\section*{Poole--Frenkel lowering in a two-site model}

An electron that leaves behind a centre of charge $Zq$, in a field $F$ and a medium of permittivity $\varepsilon$, has its escape barrier along the field lowered by $q\sqrt{ZqF/(\pi\varepsilon)}$. If the prefactor of the emission rate does not depend on the field, the logarithm of the rate is linear in $\sqrt{F}$. Two sites and a sink reproduce this law, provided that the second site sits at the top of the barrier.

\subsection*{Premises and conventions}

We use SI units, with $q>0$ the elementary charge, $k$ Boltzmann's constant and $T$ the temperature. The centre is a donor fixed at $x=0$. Its residual charge $Zq$ is the charge it carries \emph{after} the electron has left, with $Z$ a positive integer. A donor that is neutral when filled therefore has $Z=1$. Four premises hold throughout.

\begin{enumerate}
\item The host is a uniform dielectric. One permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ screens the centre at all distances considered.
\item The field is uniform, has magnitude $F>0$ and points along $-x$, so it pushes the electron along $+x$. The electron moves on the half-line $x>0$.
\item The filled centre has one level, at energy $-E_0$, which does not move with the field. The zero of energy is the conduction-band edge at $x=0$ with the centre's own potential left out.
\item The electron escapes by thermal activation over the barrier. It does not tunnel, and once it has escaped it does not return.
\end{enumerate}

The potential energy of the electron is
\begin{equation}
U(x)=-\frac{A}{x}-qFx,\qquad A=\frac{Zq^2}{4\pi\varepsilon}.
\label{eq:U}
\end{equation}
We use this form outside a core of radius $x_c=A/E_0$, the distance at which the Coulomb energy equals the energy of the level.

\subsection*{The general statement}

The derivative $U'=A/x^2-qF$ has one zero on the half-line, and $U''=-Zq^2/(2\pi\varepsilon x^3)$ is negative. The potential thus has a single maximum, at
\begin{equation}
x_m=\sqrt{\frac{A}{qF}}=\sqrt{\frac{Zq}{4\pi\varepsilon F}}.
\label{eq:xm}
\end{equation}
At this point the Coulomb term and the field term are equal, each being $-\sqrt{AqF}$. Without a field the top of the barrier is at zero energy, so the field lowers it by
\begin{equation}
\Delta E=2\sqrt{AqF}=q\sqrt{\frac{ZqF}{\pi\varepsilon}}=\beta\sqrt{F},
\qquad \beta=q\sqrt{\frac{Zq}{\pi\varepsilon}}.
\label{eq:dE}
\end{equation}

Now add the premise that the emission rate has the form $e_n=\nu_0\exp[-(E_0-\Delta E)/kT]$, with a prefactor $\nu_0$ independent of $F$. Taking the logarithm gives
\begin{equation}
\ln\frac{e_n}{e_0}=S\sqrt{F},\qquad
S=\frac{\beta}{kT}=\frac{q}{kT}\sqrt{\frac{Zq}{\pi\varepsilon}},
\label{eq:PF}
\end{equation}
where $e_0=\nu_0\exp(-E_0/kT)$ is the intercept at zero field. This is the one-dimensional Poole--Frenkel law.

Activation requires a positive barrier, $\Delta E<E_0$, which restricts the field to
\begin{equation}
F<F_{\max}=\frac{\pi\varepsilon E_0^2}{Zq^3}.
\label{eq:Fmax}
\end{equation}
In this range $x_m/x_c=2E_0/\Delta E$ exceeds two, so the maximum lies outside the core, where Eq.~\eqref{eq:U} applies.

\subsection*{Two sites and a sink}

By premise 3 the trap level has no field dependence, so a model built from site energies needs at least one more site. Site 0 is the trap, with energy $-E_0$. Site 1 is a barrier site at a distance $b$, with energy $U(b)=-\delta(b)$, where
\begin{equation}
\delta(b)=\frac{A}{b}+qFb.
\label{eq:delta}
\end{equation}
Beyond site 1 lies a sink, which stands for the conduction band downstream. The step from site 0 up to site 1 is $W=E_0-\delta(b)$, and we require $W>0$.

A hop from site 1 back to the trap, or onward into the sink, has a rate $\nu$ that depends on neither field nor temperature. The two sites have equal degeneracy, so detailed balance fixes the upward rate at $\nu r$, with
\begin{equation}
r=\exp(-W/kT).
\label{eq:r}
\end{equation}
The occupation probabilities $p_0$ and $p_1$ of the single electron then obey
\begin{equation}
\frac{d}{dt}\begin{pmatrix}p_0\\p_1\end{pmatrix}
=\nu\begin{pmatrix}-r&1\\ r&-2\end{pmatrix}
\begin{pmatrix}p_0\\p_1\end{pmatrix}.
\label{eq:master}
\end{equation}

\paragraph{Steady emission.}
We define the emission rate as the steady flux $J$ into the sink per unit occupation of the trap, with the trap refilled as fast as electrons reach the sink. Setting $dp_1/dt=0$ gives $p_1=rp_0/2$. The flux is $J=\nu p_1$, and hence
\begin{equation}
e_n(b)=\frac{J}{p_0}=\frac{\nu r}{2}
=\frac{\nu}{2}\exp\left[-\frac{E_0-\delta(b)}{kT}\right].
\label{eq:rate}
\end{equation}
The factor $1/2$ is the probability that an electron on site 1 goes forward into the sink instead of back into the trap.

\paragraph{The emptying transient.}
Without refilling, the occupations are sums of two decaying exponentials $\exp(-\lambda t)$. The characteristic equation of Eq.~\eqref{eq:master} is $\lambda^2-\nu(2+r)\lambda+\nu^2r=0$, with roots
\begin{equation}
\lambda_\pm=\frac{\nu}{2}\left(2+r\pm\sqrt{4+r^2}\right).
\label{eq:roots}
\end{equation}
The fast root exceeds $2\nu$, so at times long compared with $1/\nu$ the trap empties at the slow rate $\lambda_-$. The inequalities $2<\sqrt{4+r^2}<2+r^2/4$ give
\begin{equation}
1-\frac{r}{4}<\frac{\lambda_-}{e_n}<1.
\label{eq:bound}
\end{equation}
The decay rate of the transient and the steady emission rate thus differ by a fraction smaller than $r/4$.

\subsection*{Placing the barrier site}

An escaping electron has to pass every distance $b$ outside the core. We complete the model by putting site 1 at the bottleneck, the distance for which Eq.~\eqref{eq:rate} gives the smallest rate. The rate increases with $\delta$, so we need the minimum of $\delta(b)$. Completing the square in Eq.~\eqref{eq:delta} gives
\begin{equation}
\delta(b)=2\sqrt{AqF}+\left(\sqrt{A/b}-\sqrt{qFb}\right)^2.
\label{eq:square}
\end{equation}
The first term is $\Delta E$ of Eq.~\eqref{eq:dE}. The square vanishes at $b=x_m$ and is positive elsewhere. With the site at the bottleneck, the rate is therefore
\begin{equation}
e_n=\frac{\nu}{2}\exp\left(-\frac{E_0}{kT}\right)
\exp\left(\frac{q}{kT}\sqrt{\frac{ZqF}{\pi\varepsilon}}\right).
\label{eq:model}
\end{equation}

Equation~\eqref{eq:model} is identical to Eq.~\eqref{eq:PF} with $\nu_0=\nu/2$, at every field below $F_{\max}$. The field-independent prefactor, a premise of the general statement, here follows from the hopping rules. At fixed field, the Arrhenius activation energy $-k\,\partial\ln e_n/\partial(1/T)$ equals $E_0-\beta\sqrt{F}$. A plot of this energy against $\sqrt{F}$ is a straight line with intercept $E_0$.

\subsection*{Numbers for a nitride-like dielectric}

We represent Coulombic donor traps in silicon nitride by a model dielectric with an assumed relative permittivity $\varepsilon_r=4$, an assumed trap depth $E_0=1.2$ eV and an assumed hopping rate $\nu=10^{13}$ s$^{-1}$. All numbers below belong to this model. The conditions are $Z=1$, $T=300$ K and a working field $F_0=2.0$ MV/cm.

These inputs give $kT=25.9$ meV, $A=0.360$ eV\,nm and a core radius $x_c=0.300$ nm. The barrier vanishes at $F_{\max}=10.0$ MV/cm, so the working field lies within the range of Eq.~\eqref{eq:Fmax}.

At $F_0$ the barrier site sits at $x_m=1.34$ nm, and the lowering is $\Delta E=0.537$ eV. The remaining step is $W=0.663$ eV, which gives $r=7.18 \times 10^{-12}$. The field raises the emission rate from the intercept $e_0=3.47 \times 10^{-8}$ s$^{-1}$ to $e_n=35.9$ s$^{-1}$, a factor of $1.04 \times 10^{9}$. By Eq.~\eqref{eq:bound}, the transient has the time constant $1/e_n=27.8$ ms, to within a fraction of about $1.8 \times 10^{-12}$.

The table adds the fields $F_0/4$ and $9F_0/4$, so that the three values of $\sqrt{F}$ are equally spaced.

\begin{center}
\begin{tabular}{cccccc}
\hline
$F$ (MV/cm) & $x_m$ (nm) & $\Delta E$ (eV) & $W$ (eV) & $e_n$ (s$^{-1}$) & $\ln(e_n/e_0)$\\
\hline
$0.5$ & $2.68$ & $0.268$ & $0.932$ & $0.00112$ & $10.38$\\
$2.0$ & $1.34$ & $0.537$ & $0.663$ & $35.9$ & $20.76$\\
$4.5$ & $0.894$ & $0.805$ & $0.395$ & $1.16 \times 10^{6}$ & $31.14$\\
\hline
\end{tabular}
\end{center}

The last column rises in equal steps of $10.38$. The slope of $\ln e_n$ against $\sqrt{F}$ is $S=14.7$ (MV/cm)$^{-1/2}$, corresponding to $\beta=0.379$ eV\,(MV/cm)$^{-1/2}$.

Both the lowering and the slope scale as $\sqrt{Z}$. A centre with $Z=2$ and the same assumed depth has, at $F_0$, a lowering of $0.759$ eV and a rate of $1.95 \times 10^{5}$ s$^{-1}$. Its slope is $20.8$ (MV/cm)$^{-1/2}$.

\subsection*{Comparison with the general statement}

To find which feature of the model produces the slope $S$, we define an effective barrier distance $\bar x$ for any emission rate by
\begin{equation}
q\bar x=kT\,\frac{\partial\ln e_n}{\partial F},
\label{eq:xbar}
\end{equation}
with the derivative taken at fixed temperature. Equations~\eqref{eq:xm} and \eqref{eq:dE} give $\beta=2qx_m\sqrt{F}$. The local slope against $\sqrt{F}$ is then
\begin{equation}
S_{\mathrm{loc}}=\frac{\partial\ln e_n}{\partial\sqrt{F}}
=\frac{2q\bar x\sqrt{F}}{kT}=S\,\frac{\bar x}{x_m}.
\label{eq:Sloc}
\end{equation}
A rate obeys Eq.~\eqref{eq:PF} over a range of fields when $\bar x=x_m$ throughout that range, and departs from the slope $S$ wherever the two distances differ.

\paragraph{Site at the bottleneck.}
Since $\partial\delta/\partial b=0$ at $b=x_m$, the motion of the site contributes nothing to the first derivative of $\delta$ with respect to field. That derivative is $qx_m$, so $\bar x=x_m$. The square-root law thus comes from the inward motion of the bottleneck as $F^{-1/2}$.

\paragraph{Site held fixed.}
Suppose instead that site 1 stays at $b=x_m(F_0)$ while the field changes. Equation~\eqref{eq:delta} becomes
\begin{equation}
\delta=\frac{\Delta E(F_0)}{2}\left(1+\frac{F}{F_0}\right),
\label{eq:fixed}
\end{equation}
which is the tangent to the curve $\Delta E(F)$ at $F_0$. Now $\ln e_n$ is linear in $F$, with $\bar x=b$ and $S_{\mathrm{loc}}/S=\sqrt{F/F_0}$. At both $F_0/4$ and $9F_0/4$ the tangent lies above the curve by $\Delta E(F_0)/8$. The fixed site therefore gives a rate $13.4$ times that of Eq.~\eqref{eq:model} at those two fields, although it matches both rate and slope at $F_0$.

The site at the bottleneck gives a straight line when $e_n$ is plotted on a logarithmic scale against $\sqrt{F}$, while the fixed site gives a curve that bends upward, shown here for $Z=1$, $T=300$ K and the assumed $\varepsilon_r$, $E_0$ and $\nu$. The curve touches the line at $F_0$ and lies above it at every other field, where the fixed site is no longer at the top of the barrier.

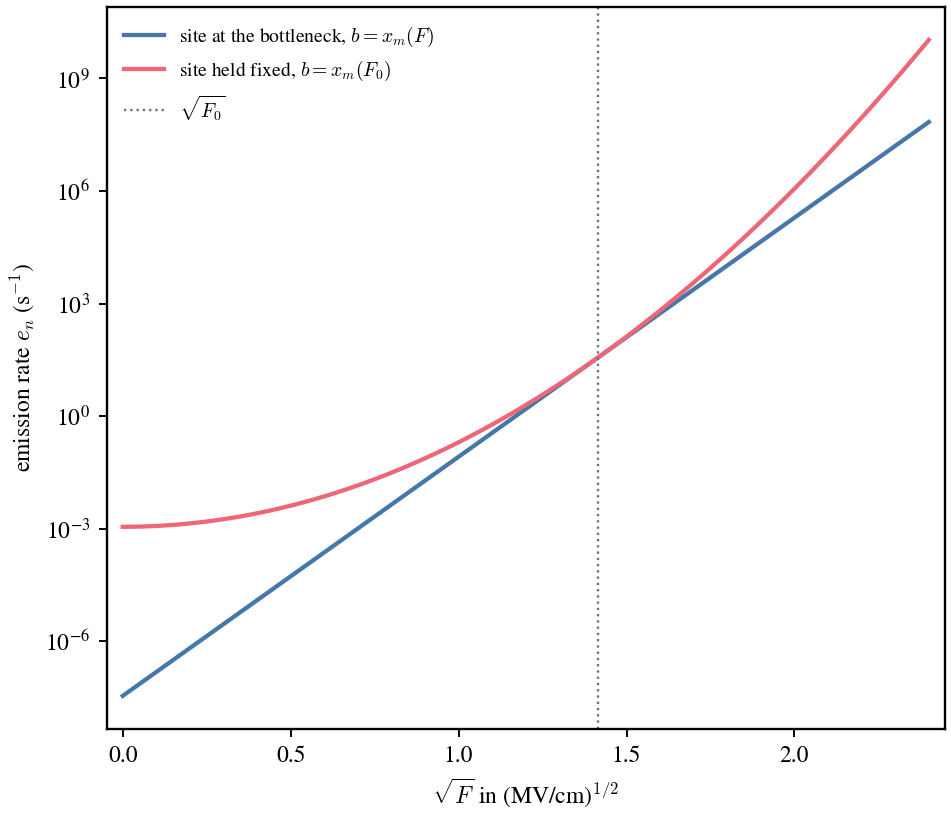

\paragraph{A continuum in place of the site.}
Finally, let the electron diffuse through the whole potential of Eq.~\eqref{eq:U}, with a constant diffusion coefficient $D$ and a mobility given by the Einstein relation. For a probability density $\rho(x)$ the drift and diffusion fluxes combine to
\begin{equation}
J=-D\exp(-U/kT)\,\frac{d}{dx}\bigl[\rho\exp(U/kT)\bigr].
\label{eq:flux}
\end{equation}
We take the core edge to be in equilibrium with the trap. The square bracket then equals $(p_0/\ell)\exp(-E_0/kT)$ at $x_c$, where $\ell$ is a fixed length that converts occupation into density. The sink makes the bracket vanish at infinity. In the steady state $J$ is independent of $x$, and integration gives
\begin{equation}
e_n=\frac{D}{\ell}\,\frac{\exp(-E_0/kT)}{I_1},\qquad
I_j=\int_{x_c}^{\infty}x^{j-1}\exp(U/kT)\,dx.
\label{eq:diff}
\end{equation}
Differentiating under the integral sign in Eq.~\eqref{eq:diff} and using Eq.~\eqref{eq:xbar} yields $\bar x=I_2/I_1$, in which $D$ and $\ell$ do not appear.

To evaluate the integrals we extend their lower limit to zero and substitute $x=x_m\exp u$, which turns $U$ into $-\Delta E\cosh u$. With $s=\Delta E/kT$ and the modified Bessel function $K_j(s)=\int_0^\infty\exp(-s\cosh u)\cosh(ju)\,du$, we obtain
\begin{equation}
I_j=2x_m^{\,j}K_j(s),\qquad
\frac{S_{\mathrm{loc}}}{S}=\frac{K_2(s)}{K_1(s)}.
\label{eq:bessel}
\end{equation}
This ratio exceeds one because $\cosh 2u>\cosh u$ for $u>0$. The large-argument expansion of the Bessel functions gives $K_2(s)/K_1(s)=1+\frac{3}{2}s^{-1}+O(s^{-2})$, so the slope tends to $S$ as $\Delta E/kT$ grows.

On the added interval $0<x<x_c$ we have $U<-E_0$, so the extension adds less than $x_c^{\,j}\exp(-E_0/kT)$ to $I_j$. For both $j=1$ and $j=2$ this is a fraction of the extended integral no larger than $\eta=x_c\exp(-E_0/kT)/[2x_mK_1(s)]$. The value of $\eta$ is $1.7 \times 10^{-7}$ at $9F_0/4$ and is smaller at the other two fields.

The three treatments give the following values of $S_{\mathrm{loc}}/S$.

\begin{center}
\begin{tabular}{cccc}
\hline
$F$ (MV/cm) & Site at bottleneck & Site held fixed & Continuum\\
\hline
$0.5$ & $1$ & $1/2$ & $1.148$\\
$2.0$ & $1$ & $1$ & $1.073$\\
$4.5$ & $1$ & $3/2$ & $1.049$\\
\hline
\end{tabular}
\end{center}

\subsection*{Reading the charge from a slope}

At a given temperature the slope in Eq.~\eqref{eq:PF} fixes the ratio $Z/\varepsilon_r$, so a charge follows once the permittivity is specified. Solving that equation for the charge and inserting a local slope gives the apparent value
\begin{equation}
Z_{\mathrm{app}}=\frac{\pi\varepsilon\,(kT\,S_{\mathrm{loc}})^2}{q^3}
=Z\left(\frac{\bar x}{x_m}\right)^2.
\label{eq:Zapp}
\end{equation}
For our singly charged centre, the continuum gives $Z_{\mathrm{app}}=1.15$ at $F_0$. The fixed site gives $Z_{\mathrm{app}}=ZF/F_0$, which changes with the field at which the slope is taken. The two-site model with its barrier site at the bottleneck gives $Z_{\mathrm{app}}=Z$ at every field below $F_{\max}$.